Dear Marta,

The count rates from your N$_2$ jet, crossed by the electron beam, fix two parameters of the channel model: the collision cross section $\sigma$ and the gain $G$ of the detector. The width of the jet gives $\sigma$ a second time. The readings below are made for this exercise and rounded as data are.

\section*{Readings}

The channel has length $L=40.0$ mm and bore $d=0.200$ mm, and the gas and walls are at $T=293$ K. The half-width $\theta_h$ is the angle from the axis at which the signal has half its axial value.

\begin{center}
\begin{tabular}{lll}
Source pressure (Pa) & Axial count rate (ms$^{-1}$) & $\theta_h$ (rad)\\
\hline
$p_1=0.100$ & $S_1=1.51$ & not taken\\
$p_2=2.00$ & $S_2=12.1$ & $0.0099$
\end{tabular}
\end{center}

The standard uncertainties are 1\,\% for each count rate, 0.0002 rad for $\theta_h$ and 1\,\% for $d$, all independent. The gauge has a scale error of 2\,\% common to both pressures, so the ratio $r=p_2/p_1$ is free of it. I take $r$, $L$ and $T$ as free of error.

\section*{Premises}

Let $n_0=p/(k_BT)$ be the source density and $\lambda_0=1/(\sqrt2\,\sigma n_0)$ the mean free path there, taken as the same for all speeds. The bore satisfies $d\ll\lambda_0$ and $d\ll L$, the walls scatter diffusely, and the density falls linearly to zero at the exit. At distance $x$ upstream of the exit it is $n=n_0x/L$. Molecules that collide leave isotropically with the Maxwell distribution at $T$, and beyond the exit there are no collisions. The count rate, with background subtracted, is proportional to the jet density at a small, distant crossing volume. Since the speed distribution is then the same at every pressure and angle, the count rate is also proportional to the intensity $I$, the number of molecules per second and steradian.

\section*{Intensity on the axis}

Let $J$ be the flux per unit area and steradian towards the exit, and $\bar v$ the mean speed. Collisions remove $J/\lambda$ per unit length. They must restore the same amount when $J$ has its equilibrium value $n\bar v/4\pi$, so
\begin{equation}
-\frac{dJ}{dx}=\frac{1}{\lambda(x)}\left(\frac{n(x)\bar v}{4\pi}-J\right),\qquad \frac1{\lambda(x)}=\frac{x}{L\lambda_0}.
\end{equation}
The optical depth between $x$ and the exit is $x^2/(2L\lambda_0)$. With $J=n_0\bar v/4\pi$ at $x=L$, the flux at the exit, divided by that source value, is
\begin{equation}
e^{-L/2\lambda_0}+\int_0^L\frac{x}{L}\,\frac{x}{L\lambda_0}\,e^{-x^2/2L\lambda_0}\,dx
=\frac1L\int_0^L e^{-x^2/2L\lambda_0}\,dx ,
\end{equation}
where integration by parts cancels the first term. Multiplying by the exit area gives
\begin{equation}
I(0)=I_T\,f(\delta),\qquad f(\delta)=\frac{\sqrt\pi}{2}\,\frac{\operatorname{erf}\delta}{\delta},\qquad \delta^2=\frac{L}{2\lambda_0}=\frac{\sigma pL}{\sqrt2\,k_BT},
\label{eq:gw}
\end{equation}
with the transparent value $I_T=n_0\bar v d^2/16$. This is the Giordmaine--Wang result. For $\lambda_0\ll L$ it becomes $I_T\sqrt{\pi\lambda_0/2L}$, which grows as $\sqrt{n_0}$. Knudsen's long-tube formula makes the flow rate proportional to $n_0$, so the axial intensity grows as the square root of the flow rate.

\section*{Cross section from the count rates}

Write $S=G\,p\,f(\delta)$, so that $G$ is the count rate per unit pressure of a transparent channel. Because $\delta_2=\sqrt r\,\delta_1$, the gain drops out of the ratio:
\begin{equation}
R=\frac{S_2}{S_1}=\sqrt r\,\frac{\operatorname{erf}(\sqrt r\,\delta_1)}{\operatorname{erf}\delta_1}.
\label{eq:ratio}
\end{equation}
To see that this has one solution, define
\begin{equation}
g(\delta)=\frac{d\ln\operatorname{erf}\delta}{d\ln\delta}=\frac{2\delta e^{-\delta^2}}{\sqrt\pi\operatorname{erf}\delta},\qquad
\frac1{g(\delta)}=\int_0^1e^{\delta^2(1-t^2)}dt .
\end{equation}
The integral exceeds 1 and grows with $\delta$, so $g$ lies between 0 and 1 and decreases. Hence $d\ln R/d\ln\delta_1=g_2-g_1$ is negative, with $g_i=g(\delta_i)$, and $R$ falls steadily from $r$ to $\sqrt r$. Your $R=8.01$ lies between $\sqrt r=4.47$ and $r=20.0$. The root of (\ref{eq:ratio}) is $\delta_1=0.543$, which gives $\delta_2=2.43$ and
\begin{equation}
\sigma_a=\frac{\sqrt2\,k_BT\,\delta_1^2}{p_1L}=0.422\ \mathrm{nm^2}.
\end{equation}
The gain follows as $G=S_1/[p_1f(\delta_1)]=16.6$ ms$^{-1}$\,Pa$^{-1}$.

The count rate leaves the transparent line at low pressure and bends over to the square-root law, and your two readings lie on either side of the crossing of these limits at 0.266 Pa. The full curve is $S=G\,p\,f(\delta)$ against source pressure, with $L=40.0$ mm, $T=293$ K and the values of $\sigma_a$ and $G$ just found held fixed. It passes through both readings by construction.

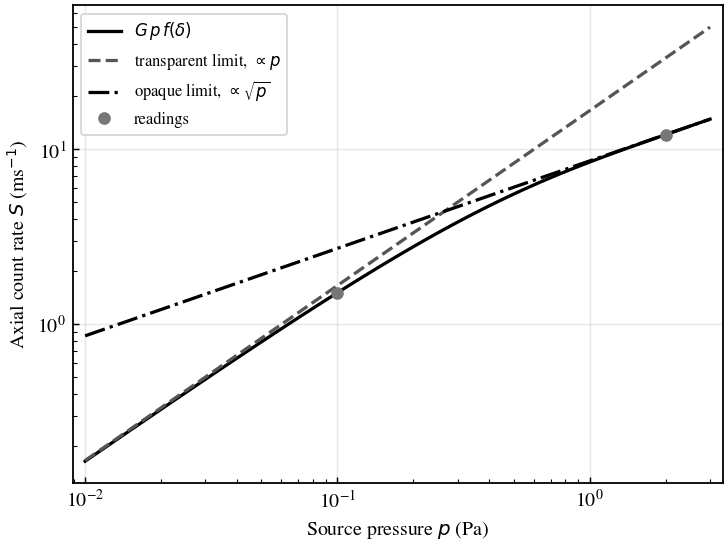

\section*{Cross section from the width}

For $\theta\ll1$, a line of sight at angle $\theta$ meets the wall at a depth $x_w$ that depends on the exit point. The wall emits with the local value $n\bar v/4\pi$, so the same integration by parts holds with $x_w$ as upper limit, or $L$ if that is smaller. The fraction of exit points whose line is still inside the bore at depth $x$ is the overlap of two discs displaced by $x\theta$:
\begin{equation}
W(u)=\frac2\pi\left(\arccos u-u\sqrt{1-u^2}\right),\qquad u=\frac{x\theta}{d}.
\end{equation}
If $L\theta/d>1$, the wall ends every line of sight. Setting $\operatorname{erf}\delta=1$, the opaque limit, gives
\begin{equation}
\frac{I(\theta)}{I(0)}=\frac{2}{\sqrt\pi\,q}\int_0^1e^{-u^2/q^2}\,W(u)\,du,\qquad q=\frac{\theta L}{d\,\delta}.
\label{eq:width}
\end{equation}
At your upper pressure $L\theta_h/d=1.98$ and $\operatorname{erf}\delta_2=0.9994$. The right side equals one half at $q_h=0.801$, so $\theta_h=q_hd\,\delta/L$. The width therefore also grows as the square root of the flow rate. Solving for $\delta$ at $p_2$ and using (\ref{eq:gw}),
\begin{equation}
\sigma_b=\frac{\sqrt2\,k_BT\,L\,\theta_h^2}{p_2\,q_h^2d^2}=0.437\ \mathrm{nm^2}.
\end{equation}

\section*{How the errors carry through}

At fixed pressures, $d\ln\sigma_a=2\,d\ln\delta_1=-2\,d\ln R/(g_1-g_2)$. Two independent count rates with relative uncertainty $u_S$ give
\begin{equation}
u_a=\frac{2\sqrt2\,u_S}{g_1-g_2}=3.5\,\% .
\end{equation}
Since $g_1-g_2<1$, an error in $R$ is magnified more than twofold. The factor approaches 2 when $p_1$ lies in the transparent regime and $p_2$ in the opaque one. Here it is 2.47.

For the width, $\sigma_b\propto(\theta_h/d)^2$ gives
\begin{equation}
u_b=2\sqrt{u_\theta^2+u_d^2}=4.5\,\%,
\end{equation}
with $u_\theta$ and $u_d$ the relative uncertainties of $\theta_h$ and $d$. Both cross sections scale inversely with the gauge reading, so its scale error leaves their ratio unchanged. They differ by 3.4\,\% in the logarithm, less than the combined $\sqrt{u_a^2+u_b^2}=5.7\,\%$. I therefore average the logarithms with inverse-variance weights:
\begin{equation}
\sigma=\sigma_a^{w}\sigma_b^{1-w},\qquad w=\frac{u_b^2}{u_a^2+u_b^2},\qquad
u_\sigma^2=\frac{u_a^2u_b^2}{u_a^2+u_b^2}+u_p^2 ,
\end{equation}
where $u_p$ is the gauge error.

For the gain, $d\ln f/d\ln\delta=g-1$ leads to
\begin{equation}
d\ln G=(1+k)\,d\ln S_1-k\,d\ln S_2,\qquad k=\frac{1-g_1}{g_1-g_2},
\end{equation}
and a common gauge error adds $u_p$, so $u_G^2=[(1+k)^2+k^2]u_S^2+u_p^2$.

\section*{Result}

\begin{equation}
\sigma=0.428\ \mathrm{nm^2}\ \text{within}\ 3.4\,\%,\qquad
G=16.6\ \mathrm{ms^{-1}\,Pa^{-1}}\ \text{within}\ 2.4\,\% .
\end{equation}
At $p_2$ this $\sigma$ gives $\lambda_0=3.34$ mm and $d/\lambda_0=0.060$, in keeping with the premise $d\ll\lambda_0$. The axial intensity there is 0.364 of the transparent value. The cross section belongs to the model and to these made-up readings.

With best wishes,

Jonas